\section*{Aluminium uptake by a silicon ribbon fed through a wide slot}

\subsection*{Problem}

A silicon ribbon is pulled from a meniscus on top of a die. A vertical slot feeds the meniscus from a stirred reservoir. The slot is much thicker than the ribbon, so the melt in it moves slowly. Slot, meniscus and ribbon have the same breadth. The melt contains aluminium.

\medskip
\begin{tabular}{lll}
Quantity & Symbol & Value \\ \hline
pull speed & $V$ & 0.2 mm/s \\
ribbon and meniscus thickness & $t$ & 0.3 mm \\
meniscus height & $l_2$ & 0.3 mm \\
slot thickness & $b$ & 4 mm \\
slot length & $l_1$ & 10 mm \\
aluminium in reservoir melt & $C_0$ & 4 g/m$^3$ \\
interface segregation coefficient (assumed) & $k$ & 0.002 \\
diffusion coefficient in melt (assumed) & $D$ & 0.05 mm$^2$/s
\end{tabular}
\medskip

Since $k$ and $D$ are assumed, the results belong to this model.

\textbf{Premises.}
\begin{itemize}
\item Speed and composition are uniform over each cross-section. Composition is continuous where slot and meniscus join.
\item Melt and crystal have equal, constant density. Concentrations are aluminium mass per volume.
\item The solute is dilute; $k$ and $D$ are constants, with $0<k<1$.
\item No aluminium crosses the die walls or the free surface of the meniscus, and none diffuses in the crystal.
\item The reservoir is well mixed up to the slot entrance and is held at $C_0$.
\end{itemize}

\textbf{Find}
\begin{enumerate}
\item[(a)] the effective coefficient $k_e=C_s/C_0$ at steady state, where $C_s$ is the concentration in the ribbon;
\item[(b)] its value, and the concentrations along the feed path;
\item[(c)] $k_e$ for a slot of thickness 1 mm, and the limit of a very thick slot;
\item[(d)] the slot length that gives $k_e=0.5$ at the original slot thickness;
\item[(e)] a lower bound on the ribbon length pulled before the feed path holds its steady-state aluminium content, if it starts at $C_0$ throughout;
\item[(f)] the sensitivity of $k_e$ to the two assumed parameters.
\end{enumerate}

\subsection*{Solution}

\textbf{(a) Derivation.} Work in the frame of the stationary interface. Number the feed sections $i=1,\dots,n$ from reservoir to interface. Section $i$ has length $l_i$, area $A_i$ and melt speed $v_i$. In each section $x$ runs from $0$ to $l_i$ towards the interface.

Equal densities give one volume flow $q$ everywhere:
\begin{equation}
q=A_i v_i .
\end{equation}
The crystal removes aluminium at the rate $qC_s$. At steady state the same rate passes every cross-section:
\begin{equation}
A_i\left(v_iC_i-D\frac{dC_i}{dx}\right)=qC_s .
\end{equation}
Divide by $A_i$ and collect terms:
\begin{equation}
D\,\frac{d}{dx}(C_i-C_s)=v_i\,(C_i-C_s).
\end{equation}
Hence
\begin{equation}
C_i(x)-C_s=\left[C_i(0)-C_s\right]e^{v_ix/D}.
\end{equation}
Each section multiplies the excess $C-C_s$ by $e^{v_il_i/D}$. Continuity at the junctions chains the factors. With $C_I$ the melt concentration at the interface,
\begin{equation}
C_I-C_s=(C_0-C_s)\,e^{P},\qquad P=\frac{1}{D}\sum_{i=1}^{n}v_il_i .
\end{equation}
The interface condition is $C_s=kC_I$, so $C_I-C_s=C_s(1-k)/k$. Insert this and divide by $C_0$:
\begin{equation}
\frac{1-k}{k}\,k_e=(1-k_e)\,e^{P}.
\end{equation}
Solving for $k_e$,
\begin{equation}
\boxed{\,k_e=\frac{k}{k+(1-k)\,e^{-P}}\,}
\end{equation}

Limits: $P=0$ gives $k_e=k$, and $P\to\infty$ gives $k_e\to1$. Between them $dk_e/dP=k_e(1-k_e)>0$, so $k_e$ rises steadily. Lengthening a section at fixed speed $v_i>0$ therefore drives $k_e$ towards 1.

Since $v_i=q/A_i$,
\begin{equation}
P=\frac{q}{D}\sum_i\frac{l_i}{A_i}.
\end{equation}
At fixed $q$, a section counts by its length divided by its area. A wide section contributes little per unit length.

\textbf{(b) Numbers for the wide slot.} The common breadth cancels from $q=A_iv_i$:
\begin{equation}
v_1=\frac{Vt}{b}=\frac{(0.2\ \mathrm{mm/s})(0.3\ \mathrm{mm})}{4\ \mathrm{mm}}=0.0150\ \mathrm{mm/s},\qquad v_2=V .
\end{equation}
The two exponents are
\begin{align}
P_1&=\frac{v_1l_1}{D}=\frac{(0.0150\ \mathrm{mm/s})(10\ \mathrm{mm})}{0.05\ \mathrm{mm^2/s}}=3,\\
P_2&=\frac{Vl_2}{D}=\frac{(0.2\ \mathrm{mm/s})(0.3\ \mathrm{mm})}{0.05\ \mathrm{mm^2/s}}=1.20.
\end{align}
The meniscus counts as much as a slot length $l_2b/t=4$ mm.

With $P=P_1+P_2=4.20$,
\begin{equation}
k_e=\frac{0.002}{0.002+(1-0.002)\,e^{-4.20}}=0.118.
\end{equation}
The concentrations follow from the section solutions:
\begin{align}
C_s&=k_eC_0=0.472\ \mathrm{g/m^3},\\
C_1(l_1)&=C_s+(C_0-C_s)e^{P_1}=71.3\ \mathrm{g/m^3},\\
C_I&=C_s/k=236\ \mathrm{g/m^3}.
\end{align}

Flux balance just inside the slot entrance, per slot area:
\begin{align}
v_1C_0&=60\ \mathrm{\mu g/(m^2\,s)}&&\text{carried in by flow},\\
D\,C_1'(0)=v_1(C_0-C_s)&=52.9\ \mathrm{\mu g/(m^2\,s)}&&\text{returned by diffusion},\\
v_1C_s&=7.07\ \mathrm{\mu g/(m^2\,s)}&&\text{net, taken by the ribbon}.
\end{align}
Diffusion returns the fraction $1-k_e$ of the aluminium that the flow carries in. To keep the reservoir at constant volume and composition, the replenishing melt must contain $C_s$, not $C_0$.

\textbf{(c) Slot thickness.} At fixed $V$, $t$ and $l_1$,
\begin{equation}
P_1=\frac{Vt\,l_1}{bD}.
\end{equation}
For $b=1$ mm this gives $P_1=12$ and $P=13.2$. Then
\begin{equation}
1-k_e=0.092\,\%.
\end{equation}
The thinner slot almost removes the difference between ribbon and reservoir.

For $b\to\infty$ the slot term vanishes and the meniscus term remains:
\begin{equation}
k_e\to\frac{k}{k+(1-k)e^{-P_2}}=0.661\,\% .
\end{equation}
This limit is 3.30 times $k$. Within the model, widening the slot cannot bring $k_e$ down to $k$ while the meniscus has a finite height.

Part (c), the effect of slot thickness, is plotted as $k_e$ against $b$ for a slot length of 10 mm and a pull speed of 0.2 mm/s, with the other quantities as in the table of the problem. The curve falls from nearly 1 for a thin slot and flattens towards the meniscus limit, which stays above $k$.

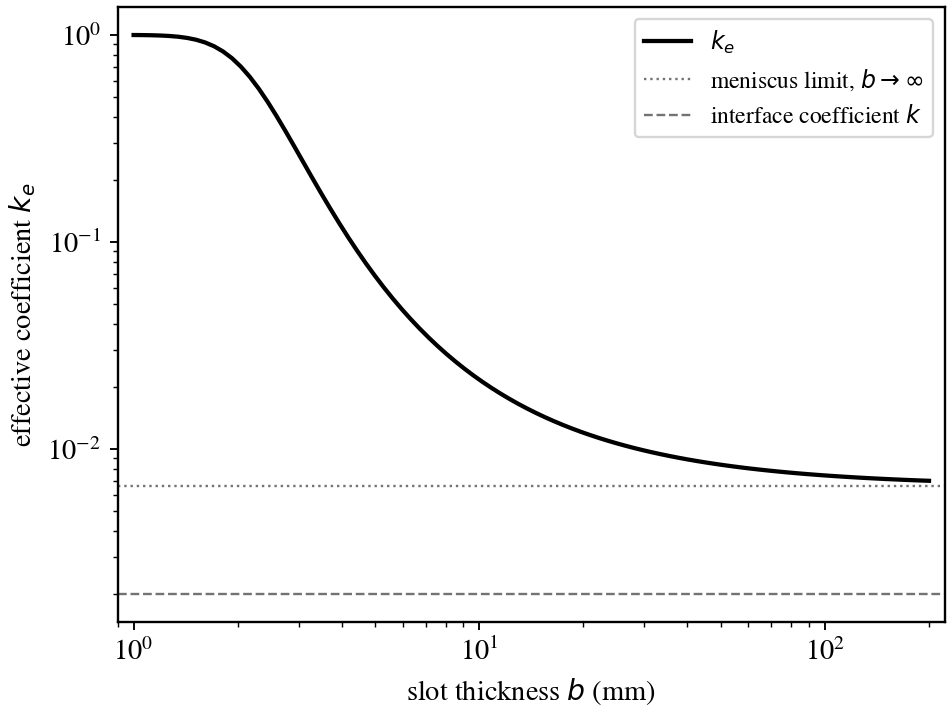

\textbf{(d) Slot length for a chosen $k_e$.} Rearranging the equation before the boxed result,
\begin{equation}
\frac{k_e}{1-k_e}=\frac{k}{1-k}\,e^{P}
\quad\Longrightarrow\quad
P=\ln\frac{k_e(1-k)}{k(1-k_e)} .
\end{equation}
For $k_e=0.5$ the required exponent is $P=6.21$. The slot supplies what the meniscus does not:
\begin{equation}
l_1=\frac{D}{v_1}(P-P_2)=\frac{0.05\ \mathrm{mm^2/s}}{0.0150\ \mathrm{mm/s}}\,(6.21-1.20)=16.7\ \mathrm{mm}.
\end{equation}

\textbf{(e) Ribbon pulled before steady state.} The steady profile stores more aluminium than a feed path filled at $C_0$. Let $N$ be this excess per unit breadth. Integrating the section equation over its length gives
\begin{equation}
\int_0^{l_i}(C_i-C_s)\,dx=\frac{D}{v_i}\left[C_i(l_i)-C_i(0)\right].
\end{equation}
Multiply by the thickness, $b$ or $t$, use $v_1=Vt/b$ and $v_2=V$, and subtract the part that refers to $C_0$ instead of $C_s$:
\begin{equation}
N=\frac{D}{Vt}\left\{b^2\left[C_1(l_1)-C_0\right]+t^2\left[C_I-C_1(l_1)\right]\right\}-(C_0-C_s)(bl_1+tl_2).
\end{equation}
With the values of (b), $N=769\ \mathrm{\mu g/m}$.

Now bound the filling rate. During the transient, the interface rejects solute:
\begin{equation}
D\,\frac{\partial C}{\partial x}=V(1-k)C>0\quad\text{at the interface}.
\end{equation}
A minimum below $C_0$ can therefore not sit at the interface. The maximum principle for the advection--diffusion equation, with continuous $C$ and continuous diffusive rate at the junction, excludes one elsewhere. So $C\ge C_0$ throughout. Two consequences follow:
\begin{itemize}
\item The gradient at the slot entrance is not negative, so aluminium enters at a rate of at most $VtC_0$ per breadth.
\item The interface melt has at least $C_0$, so the ribbon removes at least $VtkC_0$ per breadth.
\end{itemize}
The stored excess grows no faster than $Vt(1-k)C_0$. The time to store $N$ is at least $N/[Vt(1-k)C_0]$. Multiplying by $V$ gives the ribbon length:
\begin{equation}
L\ge\frac{N}{t(1-k)C_0}=\frac{769\ \mathrm{\mu g/m}}{(0.3\ \mathrm{mm})(1-0.002)(4\ \mathrm{g/m^3})}=642\ \mathrm{mm}.
\end{equation}
Ribbon pulled before this length comes from a feed path that has not yet stored its steady-state excess.

\textbf{(f) Sensitivity.} Take the logarithm of the relation in (d) and differentiate. The left side gives $dk_e/[k_e(1-k_e)]$. At fixed speeds and lengths $P\propto1/D$, so
\begin{align}
\frac{\partial\ln k_e}{\partial\ln D}&=-P(1-k_e)=-3.70,\\
\frac{\partial\ln k_e}{\partial\ln k}&=\frac{1-k_e}{1-k}=0.884.
\end{align}
To first order, a $D$ larger by 1\,\% lowers $k_e$ by 3.70\,\%. A $k$ larger by 1\,\% raises it by 0.884\,\%. For this slot the result depends more strongly on the assumed $D$ than on the assumed $k$.

\subsection*{Results}

\begin{tabular}{ll}
Quantity & Value \\ \hline
$k_e$, slot thickness 4 mm & 0.118 \\
aluminium in ribbon, $C_s$ & 0.472 g/m$^3$ \\
$k_e$, slot thickness 1 mm & 0.999 \\
slot length for $k_e=0.5$ & 16.7 mm \\
lower bound on start-up ribbon length & 642 mm
\end{tabular}